# Background-impurity mobility of a two-dimensional electron sheet: comments line by line

**The lines commented on.** Charged impurities of uniform volume density $N_B$ surround an electron sheet of areal density $n$. With the Fermi wave vector $k_F$, the screening wave vector $q_{TF}$ and the degeneracy $g$,

$$\mu\to\mu_0=\frac{g^2 e k_F}{8\pi\hbar N_B}\quad(q_{TF}\gg 2k_F),\qquad \mu_0=\frac{e k_F}{2\pi\hbar N_B}\ \text{ for } g=2 .$$

The exponent $\alpha=d\ln\mu/d\ln n$ runs from $1/2$ for strong screening to $3/2$, approached logarithmically, for weak screening.

### 1. At "electron sheet": premises and conventions

SI units are used, with $e>0$. The sheet has zero thickness, lies at $z=0$ and is at zero temperature. Its electrons have an isotropic parabolic mass $m$ and fill $g$ equivalent spin and valley branches equally. Counting states gives

$$n=\frac{g k_F^2}{4\pi},\qquad D=\frac{dn}{dE_F}=\frac{g m}{2\pi\hbar^2}.$$

The permittivity $\varepsilon$ is uniform. Impurities of charge $\pm e$ sit at independent random positions on both sides of the sheet and inside it. A gate changes $n$ while $N_B$ stays fixed, and image charges in the gate are left out. Scattering is elastic, stays within one branch and is treated in the Born approximation, with a mean free path $\ell$ satisfying $k_F\ell\gg1$.

### 2. At "charged impurities": the bare potential

Let $U_q=\int d^2r\,U(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}$. For a charge $Q$ at height $z$, Poisson's equation in the coordinate $\zeta$ reads

$$\left(\frac{d^2}{d\zeta^2}-q^2\right)\phi_q=-\frac{Q}{\varepsilon}\,\delta(\zeta-z).$$

The decaying solution is $\phi_q=Qe^{-q|\zeta-z|}/(2\varepsilon q)$. In the sheet, the bare potential energy therefore has magnitude $e^2e^{-q|z|}/(2\varepsilon q)$.

### 3. At "$q_{TF}$": why a constant serves for every scattering angle

Linear response to a static total potential $U_q$ gives, with $f_k$ the zero-temperature occupation,

$$\frac{\delta n_q}{U_q}=g\int\!\frac{d^2k}{(2\pi)^2}\frac{f_k-f_{\mathbf k+\mathbf q}}{E_k-E_{\mathbf k+\mathbf q}}
=-\frac{4gm}{\hbar^2}\,\mathrm{P}\!\!\int_{k<k_F}\!\frac{d^2k}{(2\pi)^2}\frac{1}{q^2+2kq\cos\vartheta}.$$

The second form follows from replacing $\mathbf k$ by $-\mathbf k-\mathbf q$ in the second term, which makes both terms equal.

For $k<q/2$ the angular integral is $2\pi/(q\sqrt{q^2-4k^2})$. For $k>q/2$ put $t=\tan(\vartheta/2)$. The integral becomes proportional to $\mathrm P\int_0^\infty dt/(c^2-t^2)$ with $c^2=(2k+q)/(2k-q)$. Its antiderivative $\frac{1}{2c}\ln\left|\frac{c+t}{c-t}\right|$ vanishes at both ends, and the contributions from the two sides of the pole cancel, so the principal value is zero.

For $q\le 2k_F$ the radial integral thus stops at $q/2$:

$$\int_0^{q/2}\frac{k\,dk}{q\sqrt{q^2-4k^2}}=\frac14,
\qquad \frac{\delta n_q}{U_q}=-\frac{4gm}{\hbar^2}\frac{2\pi}{4\pi^2}\frac14=-D.$$

Elastic scattering on the Fermi circle has $q=2k_F\sin(\theta/2)\le2k_F$, so this constant response covers every angle $\theta$.

Adding the Coulomb potential of the induced density to the bare potential $U_q^{(0)}$ gives

$$U_q=U_q^{(0)}-\frac{e^2D}{2\varepsilon q}U_q .$$

Hence

$$|U_q(z)|=\frac{e^2}{2\varepsilon}\frac{e^{-q|z|}}{q+q_{TF}},\qquad
q_{TF}=\frac{e^2D}{2\varepsilon}=\frac{gme^2}{4\pi\varepsilon\hbar^2}.$$

This $q_{TF}$ does not depend on $n$.

### 4. At "uniform volume density": squares are added before integrating over height

For impurities at $(\mathbf R_j,z_j)$ the total Fourier component is $\sum_j U_q(z_j)e^{-i\mathbf q\cdot\mathbf R_j}$. In its averaged square, the cross terms contain the average of $e^{-i\mathbf q\cdot\mathbf R_j}$, which vanishes for $q\ne0$. For sheet area $A$ the diagonal terms leave

$$N_BA\int_{-\infty}^{\infty}|U_q(z)|^2dz
=N_BA\left(\frac{e^2}{2\varepsilon}\right)^2\frac{1}{q(q+q_{TF})^2},$$

because $\int_{-\infty}^{\infty} e^{-2q|z|}dz=1/q$. At wave vector $q$ the volume impurities act like an in-plane density $N_B/q$.

### 5. At "mobility": the transport rate

A weak field produces a deviation $\delta f_{\mathbf k}$ proportional to the cosine of the angle between $\mathbf k$ and the field. Scattering in minus scattering out gives $-\delta f_{\mathbf k}\sum_{\mathbf k'}W(\theta)(1-\cos\theta)$, since the part odd in $\theta$ sums to zero. Fermi's golden rule, with matrix elements $U_q/A$, then yields

$$\frac1\tau=\frac{2\pi}{\hbar}N_B\left(\frac{e^2}{2\varepsilon}\right)^2\int\frac{d^2k'}{(2\pi)^2}\frac{1-\cos\theta}{q(q+q_{TF})^2}\,\delta(E_k-E_{k'}).$$

The radial integral over the delta function gives $m/\hbar^2$, so that

$$\frac1\tau=\frac{mN_B}{2\pi\hbar^3}\left(\frac{e^2}{2\varepsilon}\right)^2
\int_0^{2\pi}\!d\theta\,\frac{1-\cos\theta}{q(q+q_{TF})^2}.$$

The final states belong to one branch, so no factor $g$ enters here; $g$ enters through screening.

At zero temperature the conductivity is $e^2D(v_F^2/2)\tau$ with $v_F=\hbar k_F/m$. Inserting $D$ turns it into $ne^2\tau/m$, hence $\mu=e\tau/m$.

### 6. At "$\mu_0$": where $g^2$ comes from and where $m$ goes

Set $x=\sin\varphi$ with $\varphi=\theta/2$, and $s=q_{TF}/(2k_F)$. Then $q=2k_Fx$ and $1-\cos\theta=2x^2$. The two halves of the range $0<\varphi<\pi$ contribute equally, so the angular integral is

$$4\int_0^{\pi/2}\!d\varphi\,\frac{2x^2}{8k_F^3\,x(x+s)^2}=\frac{J(s)}{k_F^3},\qquad
J(s)=\int_0^{\pi/2}\frac{\sin\varphi\,d\varphi}{(\sin\varphi+s)^2}.$$

The definition of $q_{TF}$ gives $e^2/(2\varepsilon)=q_{TF}/D=4\pi\hbar^2k_Fs/(gm)$. Substitution yields

$$\frac1\tau=\frac{8\pi\hbar N_B}{g^2mk_F}\,s^2J(s),\qquad
\boxed{\ \mu=\frac{g^2ek_F}{8\pi\hbar N_B}\,\frac{1}{s^2J(s)}\ }$$

For $s\to\infty$, $s^2J\to\int_0^{\pi/2}\sin\varphi\,d\varphi=1$, which proves the stated limit.

In this limit $|U_q(z)|\to e^{-q|z|}/D$, so $\varepsilon$ has dropped out. The rate is then proportional to $m/D^2$, that is to $1/m$, and the mass cancels in $e\tau/m$. The factor $g^2$ is the $D^2$ of screening. At fixed $n$, $k_F\propto g^{-1/2}$ leaves $\mu_0\propto g^{3/2}$.

### 7. At "much greater": the first correction and the closed form

Expanding the integrand in $x/s$ gives

$$s^2J(s)=1-\frac{\pi}{2s}+O(s^{-2}).$$

The correction is of first order in $k_F/q_{TF}$. Since $x/(x+s)^2<x/s^2$ for $x>0$, $s^2J<1$ and $\mu>\mu_0$ at every finite $s$.

For a closed form, let $I(s)=\int_0^{\pi/2}d\varphi/(s+\sin\varphi)$. Replacing $\sin\varphi$ by $\cos\varphi$ and setting $t=\tan(\varphi/2)$,

$$I(s)=2\int_0^1\frac{dt}{(s+1)+(s-1)t^2}=
\begin{cases}\dfrac{\arccos(1/s)}{\sqrt{s^2-1}},&s>1\\ \dfrac{\operatorname{arcosh}(1/s)}{\sqrt{1-s^2}},&s<1.\end{cases}$$

Because $x/(x+s)^2=1/(x+s)-s/(x+s)^2$, $J=I+s\,dI/ds$. Differentiation gives

$$J=\frac{1}{s^2-1}-\frac{\arccos(1/s)}{(s^2-1)^{3/2}}\ (s>1),\qquad
J=\frac{\operatorname{arcosh}(1/s)}{(1-s^2)^{3/2}}-\frac1{1-s^2}\ (s<1).$$

### 8. At "logarithmically": why screening cannot be dropped

Setting $q_{TF}=0$ at the start would leave $\int d\varphi/\sin\varphi$, which diverges at small angles. For small but finite $s$, the closed form gives $J\to\ln(2/s)-1$, and

$$\mu\to\frac{g^2ek_F^3}{2\pi\hbar N_Bq_{TF}^2}\,\frac{1}{\ln(4k_F/q_{TF})-1}\qquad(q_{TF}\ll2k_F).$$

The power of density is $k_F^3\propto n^{3/2}$, divided by a logarithm that grows with $n$.

### 9. At "runs from $1/2$ to $3/2$": bounds at every density

With $k_F\propto n^{1/2}$ and $s\propto n^{-1/2}$, the boxed formula gives $\mu\propto n^{3/2}/J(s)$. Therefore

$$\alpha=\frac32+\frac s2\frac{J'(s)}{J(s)}=\frac32-\left\langle\frac{s}{x+s}\right\rangle,\qquad
\langle F\rangle=\frac1J\int_0^{\pi/2}\frac{x\,F}{(x+s)^2}\,d\varphi .$$

The averaged quantity lies between 0 and 1, so $1/2<\alpha<3/2$ at every finite positive $s$. For $s\to\infty$ the average tends to 1. For $s\to0$ the integral $\int_0^{\pi/2}sx(x+s)^{-3}d\varphi$ tends to $1/2$, so

$$\alpha\to\frac32-\frac{1}{2[\ln(2/s)-1]} .$$

### 10. At the exponents: comparison with impurity sheets

For a sheet of impurities of fixed areal density at distance $d$, the height integral of comment 4 is absent and

$$\frac1\tau\propto\frac1{k_F^2}\int_0^{\pi/2}\frac{x^2e^{-4k_Fdx}}{(x+s)^2}\,d\varphi .$$

*In-plane, $d=0$.* The integral tends to $\pi/(4s^2)$ for strong screening. Since $s^2\propto k_F^{-2}$, the rate is then independent of $n$. For weak screening the integral tends to $\pi/2$, so $\mu\propto k_F^2\propto n$.

*Remote, $k_Fd\gg1$.* The exponential restricts the integral to small $x$, where $d\varphi\simeq dx=dq/(2k_F)$. Then

$$\frac1\tau\propto\frac{1}{k_F^3}\int_0^\infty\frac{q^2e^{-2qd}}{(q+q_{TF})^2}\,dq .$$

The remaining integral contains no $k_F$, so $\mu\propto n^{3/2}$ for either strength of screening.

| Impurities | Strong screening | Weak screening |
|---|---|---|
| in-plane | $0$ | $1$ |
| uniform background | $1/2$ | $3/2$, with logarithm |
| remote, $k_Fd\gg1$ | $3/2$ | $3/2$ |

The background row exceeds the in-plane row by $1/2$ because the equivalent density $N_B/q$ scales as $1/k_F$.

### 11. Numbers for an undoped Si/SiGe field-effect structure

Take a model sheet with gate-induced density $n=$ 3 × 10¹¹ cm⁻². The assumed parameters are $N_B=$ 10¹⁵ cm⁻³, $m=$ 0.19 free-electron masses and $g=$ 4, from two spins and two valleys. The relative permittivity 11.7 is the compiled static value of silicon at 300 K (Ioffe Institute); the model assumes it throughout the structure and at zero temperature.

The wave vectors are $k_F=$ 0.0971 nm⁻¹ and $q_{TF}=$ 1.23 nm⁻¹, so $s=$ 6.32. The branch $s>1$ gives $s^2J=$ 0.794. The strong-screening formula yields $\mu_0=$ 9.39 × 10⁵ cm²/(V s), and the boxed formula yields

$\mu=$ **1.18 × 10⁶ cm²/(V s)**.

The local exponent is $\alpha=$ 0.608. The mean free path $\ell=\hbar k_F\mu/e$ gives $k_F\ell=$ 734, consistent with the premise $k_F\ell\gg1$.

The exponent $\alpha$ rises steadily from near $1/2$ as $2k_F/q_{TF}$ grows, but remains visibly below $3/2$ even at the weak-screening end of the plot, because the approach is logarithmic. The curve is the full result of comment 9, which depends on $s$ alone, plotted against $1/s=2k_F/q_{TF}\propto n^{1/2}$ at fixed $q_{TF}$. The model sheet, marked at $1/s=$ 0.158, lies on the strong-screening side, where $\alpha$ has already begun to leave its lower limit.

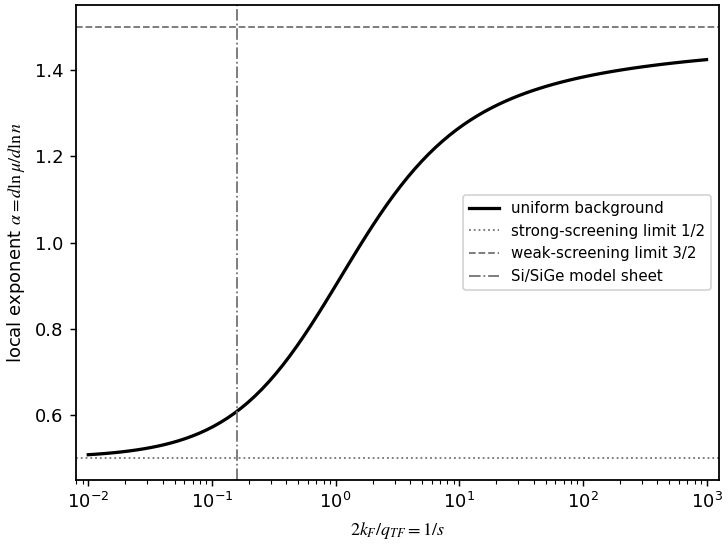

The infinite impurity region can be checked too. Restricting the height integral to $|z|>z_0$ multiplies the integrand of $J$ by $e^{-4k_Fz_0x}$. For an assumed $z_0=$ 50 nm, the impurities beyond this distance supply a fraction 0.0033 of the scattering rate.